## Question

A model semiconductor melt consists of $N$ identical classical atoms of mass $m$ in a periodic cube of volume $V=L^3$, with mass density $\rho=Nm/V$ and temperature $T$. The atoms interact through a smooth central pair potential $u(r)$ of range below $L/2$. Show in two ways that the shear viscosity is

$$\eta=\frac{V}{k_BT}\int_0^\infty\langle P_{xy}(0)P_{xy}(t)\rangle\,dt ,\qquad(1)$$

state what each way assumes, and evaluate a model case.

## Conventions

$P_{xy}$ is the flux of $x$-momentum in the $y$-direction. A flow $u_x(y)$ defines $\eta$ through $\langle P_{xy}\rangle=-\eta\,\partial u_x/\partial y$. $\mathbf F_{ij}$ is the force on atom $i$ from atom $j$, and $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ is the nearest-image separation. Then

$$VP_{xy}=\sum_j\frac{p_{xj}p_{yj}}{m}+\sum_{i<j}y_{ij}F_{ij,x}.\qquad(2)$$

Angle brackets without further label denote the canonical average at rest. The limit $V\to\infty$ is taken at fixed time, and

$$G(t)=\lim_{V\to\infty}\frac{V}{k_BT}\langle P_{xy}(0)P_{xy}(t)\rangle .$$

Equation (1) is shorthand for $\eta=\int_0^\infty G(t)\,dt$.

## Derivation A: decay of the transverse current

**Step 1: momentum balance.** Take the wavevector $k$ along $y$ and the current along $x$:

$$J_k=\sum_j p_{xj}e^{-iky_j}.$$

Newton's equations give

$$\dot J_k=\sum_j\left(F_{xj}-ik\frac{p_{xj}p_{yj}}{m}\right)e^{-iky_j}.$$

Since $\mathbf F_{ji}=-\mathbf F_{ij}$, each pair contributes $F_{ij,x}(e^{-iky_i}-e^{-iky_j})$ to the force term, and

$$e^{-iky_i}-e^{-iky_j}=-ik\,y_{ij}\int_0^1e^{-ik(y_j+\lambda y_{ij})}d\lambda .$$

Hence $\dot J_k=-ikV\Pi_k$, with

$$V\Pi_k=\sum_j\frac{p_{xj}p_{yj}}{m}e^{-iky_j}+\sum_{i<j}y_{ij}F_{ij,x}\int_0^1e^{-ik(y_j+\lambda y_{ij})}d\lambda .$$

Setting $k=0$ in the expression for $\Pi_k$ gives equation (2).

**Step 2: equation for the correlation.** Equipartition gives $\langle|J_k|^2\rangle=Nmk_BT=V\rho k_BT$. Define

$$c(k,t)=\frac{\langle J_k(t)J_k^*(0)\rangle}{V\rho k_BT},\qquad S(k,t)=\frac{V}{k_BT}\langle\Pi_k(t)\Pi_k^*(0)\rangle .$$

Stationarity gives $\frac{d^2}{dt^2}\langle J_k(t)J_k^*(0)\rangle=-\langle\dot J_k(t)\dot J_k^*(0)\rangle$. The factors $-ik$ and $+ik$ multiply to $k^2$, so

$$\ddot c(k,t)=-\frac{k^2}{\rho}S(k,t).\qquad(3)$$

The initial values are $c(k,0)=1$ and $\dot c(k,0)=0$. The second holds because $J_k$ is odd and $\dot J_k$ even under reversal of all momenta.

**Step 3: Laplace transform.** With $\hat c(k,z)=\int_0^\infty e^{-zt}c(k,t)\,dt$ and $z>0$, equation (3) becomes

$$z-z^2\hat c=\frac{k^2}{\rho}\hat S .$$

Define a generalised viscosity $\hat\eta(k,z)$ by

$$\hat c(k,z)=\frac{1}{z+k^2\hat\eta(k,z)/\rho}.$$

Eliminating $\hat c$ gives

$$\hat S=\frac{z\,\hat\eta}{z+k^2\hat\eta/\rho},\qquad \hat\eta=\frac{\hat S}{1-k^2\hat S/(\rho z)}.\qquad(4)$$

**Step 4: hydrodynamic matching.** The linearised momentum equation is $\rho\,\partial_tu_x=\eta\,\partial_y^2u_x$. By Onsager's regression hypothesis the correlation follows the same law at small $k$ and long times:

$$\lim_{k\to0}c(k,s/k^2)=e^{-\eta s/\rho}\quad\text{at fixed }s>0 .$$

Since $|c|\le1$, the limit may be taken under the Laplace integral. For fixed $\zeta>0$,

$$k^2\hat c(k,k^2\zeta)=\int_0^\infty e^{-\zeta s}c(k,s/k^2)\,ds\;\to\;\frac{1}{\zeta+\eta/\rho}.$$

Comparison with the definition of $\hat\eta$ gives $\hat\eta(k,k^2\zeta)\to\eta$. Assume that $\hat\eta(k,z)$ has a single joint limit as $(k,z)\to(0,0)$ with $z>0$. That limit is then $\eta$.

**Step 5: order of limits.** Assume that $S(k,t)\to G(t)$ as $k\to0$ at each $t$. Stationarity and the Cauchy–Schwarz inequality give $|S(k,t)|\le S(k,0)$, so $\hat S(k,z)\to\hat G(z)$ at fixed $z>0$. Equation (4) then gives $\hat\eta(0,z)=\hat G(z)$. Now let $z\to0$:

$$\eta=\lim_{z\to0}\lim_{k\to0}\hat S(k,z)=\int_0^\infty G(t)\,dt ,$$

which is equation (1). In the opposite order, with $k\neq0$ fixed and $\hat\eta(k,z)$ tending to a finite positive value, equation (4) gives $\hat S(k,z)\to0$ as $z\to0$. Thus $k\to0$ must precede $z\to0$.

## Derivation B: stress response to a steady shear

**Step 1: equations of motion in the flow.** Let the fluid have the mean velocity $u_x=\gamma y$ with constant $\gamma$. Use peculiar momenta $\mathbf p_j=m(\mathbf v_j-\gamma y_j\hat{\mathbf x})$. Newton's law $m\dot{\mathbf v}_j=\mathbf F_j$ becomes

$$\dot{\mathbf r}_j=\frac{\mathbf p_j}{m}+\gamma y_j\hat{\mathbf x},\qquad \dot{\mathbf p}_j=\mathbf F_j-\gamma p_{yj}\hat{\mathbf x}.$$

The periodic images move with the flow, so $\dot{\mathbf r}_{ij}=(\mathbf p_i-\mathbf p_j)/m+\gamma y_{ij}\hat{\mathbf x}$.

**Step 2: rate of energy change.** Let $H_t=\sum_jp_j^2/2m+\sum_{i<j}u(r_{ij})$, where the index $t$ records the image positions. The kinetic and potential parts change at the rates

$$\sum_j\frac{\mathbf p_j\cdot\mathbf F_j}{m}-\gamma\sum_j\frac{p_{xj}p_{yj}}{m},\qquad -\sum_j\frac{\mathbf p_j\cdot\mathbf F_j}{m}-\gamma\sum_{i<j}y_{ij}F_{ij,x}.$$

Their sum is

$$\frac{dH_t}{dt}=-\gamma VP_{xy}.\qquad(5)$$

**Step 3: distribution function.** At $t=0$ let the peculiar variables have the density $f=e^{-\beta H_0}/Z_0$, with $\beta=1/k_BT$. The phase-space flow has zero divergence, because $\gamma y_j$ does not depend on $x_j$ and $\gamma p_{yj}$ does not depend on $p_{xj}$. Thus $f$ is constant along each trajectory. For the trajectory that reaches the point $\Gamma$ at time $t$, equation (5) gives

$$f(\Gamma,t)=\frac{e^{-\beta H_t(\Gamma)}}{Z_0}\exp\left[-\beta\gamma V\int_0^tP_{xy}(s)\,ds\right].$$

**Step 4: linear response.** Expand to first order in $\gamma$. The integral already carries a factor $\gamma$, so its average may be taken over the unsheared equilibrium motion:

$$\langle P_{xy}\rangle_t=-G_{\rm eq}\gamma t-\gamma\frac{V}{k_BT}\int_0^t\langle P_{xy}(t)P_{xy}(s)\rangle\,ds .$$

The first term is the equilibrium stress of a cell whose images are displaced by the strain $\gamma t$, and $G_{\rm eq}$ is the corresponding equilibrium shear modulus. For a fluid, $G_{\rm eq}=0$ in the limit $V\to\infty$. Stationarity makes the correlation a function of $t-s$ alone, so

$$-\frac{\langle P_{xy}\rangle_t}{\gamma}=\int_0^tG(t')\,dt' .$$

As $t\to\infty$ the left side becomes $\eta$ by definition, which gives equation (1) again.

By equation (5) the late heating rate is $\gamma^2V\eta$. It is of second order in $\gamma$, so the linear result needs no thermostat.

## What each route assumes

**Both routes:** classical mechanics, a canonical equilibrium state, $V\to\infty$ before $t\to\infty$, and a convergent integral of $G(t)$.

**Route A alone:**

- the regression hypothesis with the linearised momentum equation;
- a single joint limit of $\hat\eta(k,z)$ at the origin;
- $S(k,t)\to G(t)$ as $k\to0$, after $V\to\infty$.

**Route B alone:**

- an initial canonical distribution of the peculiar variables;
- a uniform velocity gradient, kept by images that move with the flow;
- $\gamma\to0$ at fixed $t$ and $V$, before the other limits;
- zero equilibrium shear modulus.

Route B uses neither a wavevector nor the decay law of a current. Route A uses no sheared ensemble.

## Isotropic average

Let $P^s_{\alpha\beta}=P_{\alpha\beta}-\tfrac13\delta_{\alpha\beta}\sum_\mu P_{\mu\mu}$. The pressure tensor is symmetric for central pair forces. In an isotropic fluid its traceless part therefore has the correlation

$$\langle P^s_{\alpha\beta}(0)P^s_{\mu\nu}(t)\rangle=B(t)\left[\tfrac12(\delta_{\alpha\mu}\delta_{\beta\nu}+\delta_{\alpha\nu}\delta_{\beta\mu})-\tfrac13\delta_{\alpha\beta}\delta_{\mu\nu}\right].$$

The $xy,xy$ element is $B/2$. Setting $\mu=\alpha$, $\nu=\beta$ and summing over all nine pairs gives $B[\tfrac12(9+3)-1]=5B$, ten times that element. Hence

$$\eta=\frac{V}{10k_BT}\int_0^\infty\sum_{\alpha\beta}\langle P^s_{\alpha\beta}(0)P^s_{\alpha\beta}(t)\rangle\,dt .$$

## Model case

A cell of edge 5 nm at 1700 K has a given root-mean-square shear stress of 30 MPa. Assume that this cell already gives the large-volume value of $G(0)$, and that $G(t)=G_0e^{-t/\tau}$ with an assumed $\tau$ of 0.1 ps. Then

$$G_0=\frac{V\langle P_{xy}^2\rangle}{k_BT},\qquad \eta=G_0\tau .$$

The results are $G_0$ = 4.79 GPa and $\eta$ = 4.79 × 10⁻⁴ Pa s.

To display the order of limits, take a wave of length 20 nm in a large volume of this model, with an assumed density of 2500 kg/m³. Assume also that $\hat\eta(k,z)=G_0\tau/(1+z\tau)$ at this $k$. Inverting $\hat c$ gives

$$c=\frac{r_+e^{-r_-t}-r_-e^{-r_+t}}{r_+-r_-},\qquad r_\pm=\frac{1}{2\tau}\left(1\pm\sqrt{1-\frac{4k^2G_0\tau^2}{\rho}}\right).$$

By equation (3) the running integral of the stress correlation is

$$\eta_k(t)=\int_0^tS(k,t')\,dt'=-\frac{\rho}{k^2}\dot c=G_0\frac{e^{-r_-t}-e^{-r_+t}}{r_+-r_-}.$$

| $t$ (ps) | $\eta_k(t)/\eta$ at this wavelength | same ratio at $k=0$ |
|---|---|---|
| 1 | 0.985 | 1.00 |
| 50 | 0.389 | 1 |
| 500 | 7.67 × 10⁻⁵ | 1 |

At $k=0$ the ratio is $1-e^{-t/\tau}$ and tends to 1. At the finite wavelength it decreases between the listed times and tends to 0, as equation (4) requires.

How does the running integral approach its $k=0$ form as the wavelength grows? The figure shows $\eta_k(t)/\eta$ for wavelengths of 20 nm, 60 nm and 200 nm and for $k=0$, with $G_0$ = 4.79 GPa, $\tau$ = 0.1 ps and $\rho$ = 2500 kg/m³ held fixed and the same form of $\hat\eta(k,z)$ assumed at each wavelength. Every curve first rises close to 1, but at finite wavelength it later falls to 0, and a longer wave only postpones the fall, while the $k=0$ curve stays at 1.

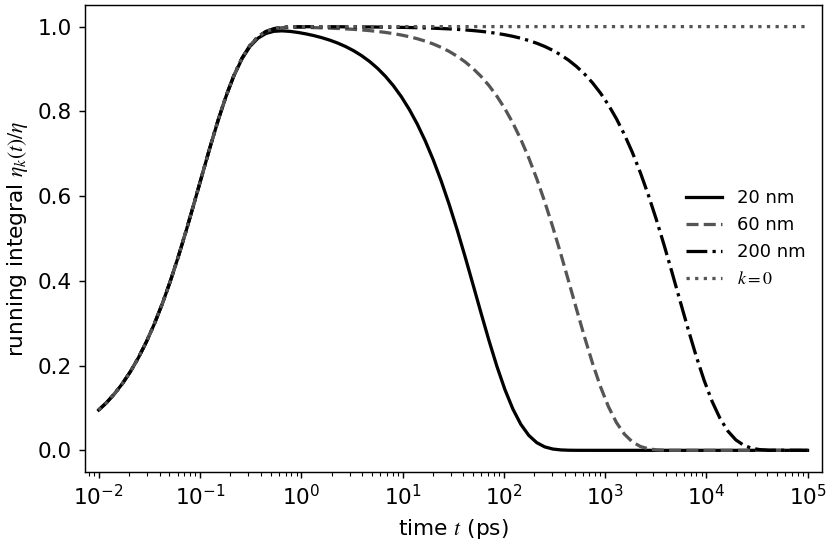

The slow decay time $1/r_-$ is 52.75 ps, and the hydrodynamic value $\rho/(\eta k^2)$ is 52.85 ps. They agree within one percent, so in this model the current decay and the stress integral yield the same viscosity to that accuracy.